# The Teubner–Strey model and the micropore peak of hard carbon

## Model and conventions

Model a hard carbon as two uniform phases: empty micropores with volume fraction $\phi$, and a carbon matrix with volume fraction $1-\phi$. The phases meet at a sharp, piecewise smooth interface of area $S$ in a sample of volume $V$. The scattering length density of the matrix exceeds that of the pores by $\Delta\rho$. The arrangement is random, statistically homogeneous and isotropic, and the sample is much larger than the range of its correlations. Angle brackets denote the ensemble average.

Let $\chi(\mathbf r)$ be 1 in a pore and 0 in the matrix, so that $\langle\chi\rangle=\phi$. The scattering length density departs from its mean by $\eta(\mathbf r)=-\Delta\rho\,[\chi(\mathbf r)-\phi]$.

> **Predict.** Use $\chi^2=\chi$ to find $\langle\eta^2\rangle$. Does the shape of the pores enter?

Since $\langle(\chi-\phi)^2\rangle=\phi-2\phi^2+\phi^2$, the shape drops out:

$$\langle\eta^2\rangle=\phi(1-\phi)(\Delta\rho)^2. \tag{1}$$

Define the correlation function by $\gamma(r)=\langle\eta(\mathbf 0)\,\eta(\mathbf r)\rangle/\langle\eta^2\rangle$, so that $\gamma(0)=1$.

Take the scattering to be elastic and single (first Born approximation). For wavelength $\lambda$ and scattering angle $2\theta$, the scattering vector has magnitude $q=(4\pi/\lambda)\sin\theta$. The intensity $I(q)$ is the differential cross-section per unit sample volume, without the forward scattering of the mean density. With $\tilde\eta(\mathbf q)=\int\eta\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$, it is $\langle|\tilde\eta|^2\rangle/V$. By the Wiener–Khinchin theorem this is the Fourier transform of $\langle\eta^2\rangle\gamma$. The average of $e^{-i\mathbf q\cdot\mathbf r}$ over directions is $\sin(qr)/(qr)$, so the transform and its inverse are

$$I(q)=4\pi\langle\eta^2\rangle\int_0^\infty\gamma(r)\,\frac{\sin qr}{qr}\,r^2\,dr, \tag{2}$$

$$\langle\eta^2\rangle\,\gamma(r)=\frac{1}{2\pi^2}\int_0^\infty I(q)\,\frac{\sin qr}{qr}\,q^2\,dq. \tag{3}$$

Both routes below start from equations (1) to (3), and neither uses a result of the other.

## Route A: from the correlation function

### The premise

Let pore and matrix alternate with a repeat distance $d$, and let the memory of this alternation fade over a correlation length $\xi$. Express this by postulating, for all $r$,

$$\gamma(r)=e^{-r/\xi}\,\frac{\sin kr}{kr},\qquad k=\frac{2\pi}{d}. \tag{4}$$

The factor $\sin(kr)/(kr)$ is a plane wave of period $d$ averaged over all orientations. Both factors equal 1 at $r=0$, as the definition of $\gamma$ requires. Write $\kappa=1/\xi$.

### The transform

> **Predict.** Insert (4) into (2). Which power of $r$ is left in the integrand?

No power is left, because the two denominators cancel the $r^2$ of the volume element:

$$I(q)=\frac{4\pi\langle\eta^2\rangle}{kq}\int_0^\infty e^{-\kappa r}\sin kr\,\sin qr\,dr.$$

Use $\sin kr\,\sin qr=\tfrac12[\cos(q-k)r-\cos(q+k)r]$ together with

$$\int_0^\infty e^{-\kappa r}\cos br\,dr=\operatorname{Re}\frac{1}{\kappa-ib}=\frac{\kappa}{\kappa^2+b^2}.$$

The intensity becomes a difference of two Lorentzians:

$$I(q)=\frac{2\pi\kappa\langle\eta^2\rangle}{kq}\left[\frac{1}{\kappa^2+(q-k)^2}-\frac{1}{\kappa^2+(q+k)^2}\right].$$

> **Predict.** Put the bracket over a common denominator. Does the prefactor $1/q$ make the intensity diverge at $q=0$?

It does not. The numerator is $(q+k)^2-(q-k)^2=4kq$, which cancels the $kq$ in front. The common denominator is

$$D(q)=(\kappa^2+k^2+q^2)^2-4k^2q^2=(k^2+\kappa^2)^2+2(\kappa^2-k^2)q^2+q^4.$$

Thus $I=8\pi\kappa\langle\eta^2\rangle/D$, and (1) gives the Teubner–Strey intensity:

$$\boxed{I(q)=\frac{(8\pi/\xi)\,\phi(1-\phi)(\Delta\rho)^2}{(k^2+\xi^{-2})^2+2(\xi^{-2}-k^2)\,q^2+q^4}} \tag{5}$$

### The peak

> **Predict.** The function (4) oscillates for every $k>0$. Must $I(q)$ then have a peak, and would it lie at $q=k$?

A maximum of $I$ is a minimum of $D$, whose derivative is

$$\frac{dD}{dq}=4q\,(q^2+\kappa^2-k^2).$$

For $k\le\kappa$ this is positive at every $q>0$, so the intensity falls monotonically from $q=0$. For $k>\kappa$ it changes sign once, from negative to positive. A peak at nonzero $q$ therefore exists if and only if $k\xi>1$, and it lies at

$$q_m^2=k^2-\xi^{-2}. \tag{6}$$

Because $q_m<k$, the length $2\pi/q_m$ is larger than $d$. Completing the square gives $D=(q^2-q_m^2)^2+4k^2\kappa^2$. The peak height $I_m$ and its ratio $R$ to the intensity at $q=0$ follow:

$$I_m=\frac{2\pi\xi\langle\eta^2\rangle}{k^2},\qquad R=\frac{I_m}{I(0)}=\frac14\left(k\xi+\frac{1}{k\xi}\right)^2. \tag{7}$$

### The interface area, by counting crossings

Drop a segment of length $r$ into the sample at a random position and in a random direction. Let $P(r)$ be the probability that its ends lie in different phases. If $\chi_1$ and $\chi_2$ are the values of $\chi$ at the ends, $(\chi_1-\chi_2)^2$ is 1 in that event and 0 otherwise. The definition of $\gamma$ gives $\langle\chi_1\chi_2\rangle=\phi^2+\phi(1-\phi)\gamma$, so

$$P(r)=2\phi-2\langle\chi_1\chi_2\rangle=2\phi(1-\phi)\,[1-\gamma(r)]. \tag{8}$$

> **Predict.** For a very short segment, $P$ is proportional to $rS/V$. What is the numerical factor?

Consider an interface element $dS$ whose normal makes an angle $\beta$ with the segment. The segment crosses this element when its starting point lies in a slanted prism of volume $r|\cos\beta|\,dS$. For random directions $\cos\beta$ is uniform between $-1$ and $1$, so the mean of $|\cos\beta|$ is $\tfrac12$. On a piecewise smooth interface the fraction of crossing segments that cross more than once tends to zero with $r$. To first order in $r$, then, $P=\tfrac12\,rS/V$. Comparison with (8) gives

$$\frac SV=-4\phi(1-\phi)\,\gamma'(0). \tag{9}$$

Now expand the two factors of (4) and multiply them:

$$\gamma(r)=1-\frac r\xi+\left(\frac{1}{2\xi^2}-\frac{k^2}{6}\right)r^2+O(r^3). \tag{10}$$

The oscillating factor is even in $r$ and adds nothing to the slope. Hence $d$ is absent from the area per unit volume:

$$\boxed{\frac SV=\frac{4\phi(1-\phi)}{\xi}} \tag{11}$$

## Route B: from the statistics of density waves

### The premise

Set (4) aside and assume no form for $\gamma$. Introduce a real field $\psi(\mathbf r)$ of zero mean, in a periodic box of volume $V$, to describe the local excess of carbon over pore space. Give each configuration a probability proportional to $e^{-F/\Theta}$, where $\Theta$ is a positive constant and $F$ is the Landau functional

$$F=\frac12\int\left[c_0\psi^2+c_1(\nabla\psi)^2+c_2(\nabla^2\psi)^2\right]d^3r. \tag{12}$$

Take $c_0>0$, $c_2>0$ and $|c_1|<2\sqrt{c_0c_2}$. The coefficient $c_1$ may have either sign.

> **Predict.** Which sign of $c_1$ makes a wave of finite wavelength more probable than a nearly uniform fluctuation of the same amplitude?

### The variance of each wave

Expand $\psi=V^{-1/2}\sum_{\mathbf q}\psi_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. Each gradient brings down a factor $i\mathbf q$, and different waves are orthogonal, so

$$F=\frac12\sum_{\mathbf q}\Lambda(q)\,|\psi_{\mathbf q}|^2,\qquad \Lambda(q)=c_0+c_1q^2+c_2q^4.$$

A negative $c_1$ is the answer: it makes $\Lambda$ fall below $c_0$ before the quartic term raises it again.

Define $p=c_1/(2c_2)$ and $s=\sqrt{c_0/c_2}$. The condition on $c_1$ becomes $|p|<s$, and

$$\frac{\Lambda}{c_2}=q^4+2pq^2+s^2=(q^2+p)^2+s^2-p^2>0.$$

The probability distribution of every wave can therefore be normalised.

Because $\psi$ is real, $\psi_{-\mathbf q}$ is the complex conjugate of $\psi_{\mathbf q}$. Writing $\psi_{\mathbf q}=u+iv$, the pair $\pm\mathbf q$ contributes $\Lambda(u^2+v^2)$ to $F$. The variables $u$ and $v$ are thus independent Gaussians, each of variance $\Theta/(2\Lambda)$, and

$$\langle|\psi_{\mathbf q}|^2\rangle=\frac{\Theta}{\Lambda(q)}.$$

A Gaussian field takes a continuum of values, whereas $\eta$ takes two, so a further premise must connect them. Assume that the spectrum of $\eta$ is proportional to that of $\psi$ at all $q$. With a constant $C$ still to be found,

$$I(q)=\frac{C}{q^4+2pq^2+s^2}. \tag{13}$$

### Two lengths from the poles

> **Predict.** The denominator is real, even in $q$ and has no real zero. How are its four zeros arranged in the complex plane?

They are symmetric under reflection in both axes. Define two positive numbers by

$$k^2=\frac{s-p}{2},\qquad \kappa^2=\frac{s+p}{2},$$

so that $s=k^2+\kappa^2$ and $p=\kappa^2-k^2$. The denominator vanishes where $q^2=-p\pm i\sqrt{s^2-p^2}=(k\pm i\kappa)^2$, that is, at the four points $\pm k\pm i\kappa$. In this route $d=2\pi/k$ and $\xi=1/\kappa$ are defined by these zeros.

The completed square shows that the denominator has its minimum at a nonzero $q$ if and only if $p<0$, and that the minimum lies at $q^2=-p=k^2-\xi^{-2}$. This is (6). The conditions $c_1<0$ and $k\xi>1$ are the same condition.

### The constant, from a sum rule

> **Predict.** Which of equations (1) to (3) fix $C$ without any knowledge of $\Theta$?

Put $r=0$ in (3) and use (1). This gives the sum rule

$$\int_0^\infty q^2I(q)\,dq=2\pi^2\phi(1-\phi)(\Delta\rho)^2.$$

Its left side is $CJ$. Dividing numerator and denominator by $q^2$, and using $2(p+s)=4\kappa^2$, we have

$$J=\int_0^\infty\frac{q^2\,dq}{q^4+2pq^2+s^2}=\int_0^\infty\frac{dq}{(q-s/q)^2+4\kappa^2}.$$

The substitution $q\to s/q$ leaves the last denominator unchanged and replaces $dq$ by $(s/q^2)\,dq$ over the same range. Average the two forms of $J$ and set $t=q-s/q$, for which $dt=(1+s/q^2)\,dq$:

$$J=\frac12\int_{-\infty}^{\infty}\frac{dt}{t^2+4\kappa^2}=\frac{\pi}{4\kappa}.$$

Hence $C=8\pi\kappa\,\phi(1-\phi)(\Delta\rho)^2$. With this constant and the expressions for $p$ and $s$, equation (13) is equation (5), prefactor included.

### The correlation function, by residues

> **Predict.** Which part of a pole's position will set the decay of $\gamma$, and which part its oscillation?

Insert (13) into (3). The integrand is even in $q$, so the integral extends to the whole real axis with a factor $\tfrac12$:

$$\gamma(r)=\frac{2\kappa}{\pi r}\operatorname{Im}\int_{-\infty}^{\infty}\frac{q\,e^{iqr}}{q^4+2pq^2+s^2}\,dq.$$

For $r>0$, Jordan's lemma allows the contour to be closed in the upper half-plane. It encloses the simple poles $q_\pm=\pm k+i\kappa$. The derivative of the denominator is $4q(q^2+p)$, and $q_\pm^2+p=\pm2ik\kappa$. The residues are therefore $\pm e^{-\kappa r}e^{\pm ikr}/(8ik\kappa)$, and their sum is $e^{-\kappa r}\sin(kr)/(4k\kappa)$. Multiplying by $2\pi i$ and taking the imaginary part gives

$$\gamma(r)=\frac{2\kappa}{\pi r}\cdot\frac{\pi\,e^{-\kappa r}\sin kr}{2k\kappa}=e^{-r/\xi}\,\frac{\sin kr}{kr}.$$

The imaginary part of the pole sets the decay and the real part sets the oscillation. The postulate of Route A has come out as a result.

### The interface area, from the tail

The gradient of $\eta$ vanishes inside each phase and is concentrated on the interface. Let $\mathbf n$ be the unit normal pointing from pore to matrix. The Fourier transform of the gradient is then

$$i\mathbf q\,\tilde\eta(\mathbf q)=\Delta\rho\int_S\mathbf n\,e^{-i\mathbf q\cdot\mathbf r}\,dS.$$

For large $q$, cut the interface into patches that are wide compared with $1/q$ and depart from a plane by much less than $1/q$. Piecewise smoothness permits this as $q\to\infty$. Assume that interference between different patches vanishes in the average over the ensemble and over directions.

> **Predict.** The gradient supplies a factor $1/q^2$ to the intensity. Where does a second factor $1/q^2$ come from?

It comes from the average over directions. For a flat patch of area $A$, the surface integral has a modulus that depends on $\mathbf q_\parallel$, the component of $\mathbf q$ in the plane of the patch. Its square is concentrated near $\mathbf q_\parallel=0$, and by Parseval's theorem it integrates over the $\mathbf q_\parallel$ plane to $A\,(2\pi)^2$. The patch thus contributes

$$|\tilde\eta|^2=\frac{(\Delta\rho)^2}{q^2}\,A\,(2\pi)^2\,\delta^{(2)}(\mathbf q_\parallel).$$

A sphere of radius $q$ has area $4\pi q^2$ and meets the line $\mathbf q_\parallel=0$ twice, so the delta function averages to $2/(4\pi q^2)$. Summing over patches and dividing by $V$ gives Porod's law:

$$\lim_{q\to\infty}q^4I(q)=2\pi(\Delta\rho)^2\,\frac SV. \tag{14}$$

By (13) the same limit equals $C$. Therefore $2\pi(\Delta\rho)^2S/V=8\pi\kappa\,\phi(1-\phi)(\Delta\rho)^2$, which gives $S/V=4\phi(1-\phi)/\xi$. This is (11).

## A model hard carbon

Take the assumed parameters $\phi$ = 0.3, $d$ = 3 nm and matrix mass density $\rho_m$ = 2 g/cm³. Compare two assumed correlation lengths, 0.7 nm (model 1) and 0.4 nm (model 2). All the results below belong to these models.

For X-rays, let each of the $Z$ = 6 electrons of a carbon atom of mass $m$ = 12 amu scatter with the classical electron radius $r_e$. The contrast is then $\Delta\rho=r_eZ\rho_m/m$ = 1.70 × 10¹¹ cm⁻². The interface area per unit mass is $S/V$ divided by the mean density $(1-\phi)\rho_m$.

> **Predict.** Both models have $k$ = 2.09 nm⁻¹. Which one shows a micropore peak, and which has more interface?

| Quantity | Model 1 | Model 2 |
|---|---|---|
| $k\xi$ | 1.47 | 0.838 |
| $I(0)$ in cm⁻¹ | 5.26 | 3.36 |
| $q_m$ in nm⁻¹ | 1.53 | no peak |
| $I_m$ in cm⁻¹ | 6.06 | no peak |
| $S/V$ in nm⁻¹ | 1.20 | 2.10 |
| Area per mass in m²/g | 857 | 1500 |

Model 1 has $k\xi>1$ and shows the peak. Its length $2\pi/q_m$ is 4.10 nm, larger than the repeat distance of 3 nm. Model 2 has the same repeat distance and more interface, yet no peak.

The plot below shows the intensity (5) for both models and for the threshold $k\xi=1$, where $\xi$ = 0.477 nm, all with $\phi$ = 0.3, $d$ = 3 nm and the same contrast. Model 1 rises to a broad maximum at $q_m$ = 1.53 nm⁻¹, well below $k$ = 2.09 nm⁻¹. At the threshold the maximum has moved to $q=0$ and leaves a flat top, while model 2 falls from the start.

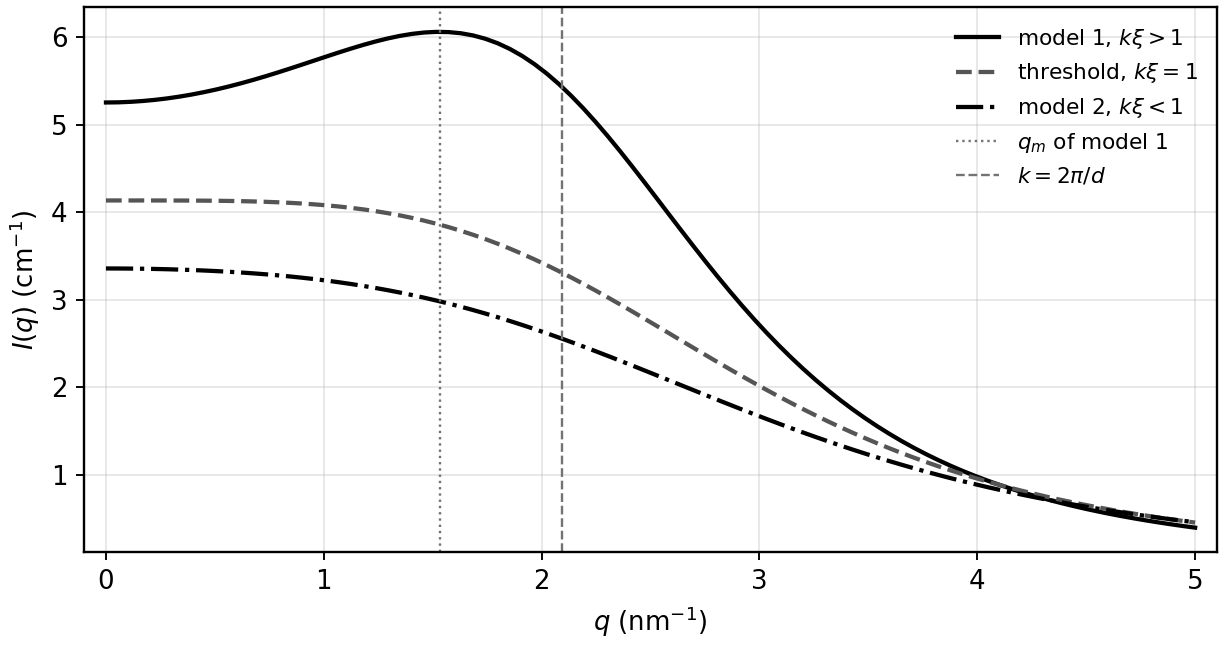

> **Predict.** Given the position $q_m$ and the ratio $R$ of a peak, can you recover $d$ and $\xi$ without an absolute intensity scale?

You can. From $D(0)=s^2$ and $D(q_m)=s^2-q_m^4$ it follows that $R=s^2/(s^2-q_m^4)$, and so

$$s=\frac{q_m^2}{\sqrt{1-1/R}},\qquad k^2=\frac{s+q_m^2}{2},\qquad \xi^{-2}=\frac{s-q_m^2}{2}.$$

For model 1, $R$ = 1.154, and these formulas return $d$ = 3 nm and $\xi$ = 0.700 nm. Equation (11) needs $\phi$ as well. With a known contrast, the absolute height in (7) supplies $\phi(1-\phi)$, which is the combination required.

## What each route assumes

**Both routes** assume single elastic scattering from a large, homogeneous, isotropic sample. They assume two uniform phases and a sharp, piecewise smooth interface. No step uses the connectivity of either phase, so the formulas apply to a bicontinuous structure without requiring that the pores be connected.

**Route A** assumes the form (4) at all distances and needs no probability weight. Its $d$ and $\xi$ are free parameters. Equation (9) involves the slope of $\gamma$ at the origin and no other feature of that function. Obtaining $S/V$ from a $\xi$ found at the peak therefore rests on the premise that (4) holds down to $r=0$.

**Route B** assumes the Gaussian weight built on (12), the inequality $|c_1|<2\sqrt{c_0c_2}$, and proportional spectra for $\eta$ and $\psi$. Its area step also assumes that separate patches do not interfere on average. In return it derives the form of $\gamma$ and expresses $d$ and $\xi$ through the ratios of $c_0$, $c_1$ and $c_2$. Ending $\Lambda$ at $q^4$ is an essential premise: an added positive $q^6$ term would make $q^4I$ tend to zero, and (14) would then give no interface area.

**Both routes** also take for granted that a two-phase geometry with the correlation function (4) exists. This premise restricts the parameters.

> **Predict.** Cut a segment of length $2r$ in half. What inequality connects $P(2r)$ and $P(r)$?

If the ends of the whole segment lie in different phases, so do the ends of at least one half. Hence $P(2r)\le2P(r)$. Equations (8) and (10) give

$$2P(r)-P(2r)=2\phi(1-\phi)\left(\frac{1}{\xi^2}-\frac{k^2}{3}\right)r^2+O(r^3),$$

so $k\xi\le\sqrt3$ is a necessary condition, which both models above meet. For larger $k\xi$, equations (4) and (5) remain a Fourier pair, with $\langle\eta^2\rangle$ in place of $\phi(1-\phi)(\Delta\rho)^2$, but they cannot describe two sharp phases at all distances. A two-phase structure that obeys (5) at every $q$ and shows a peak must therefore have $1<k\xi\le\sqrt3$. The ratio $R$ in (7) increases over this range, so the peak of such a structure is at most $4/3$ times $I(0)$.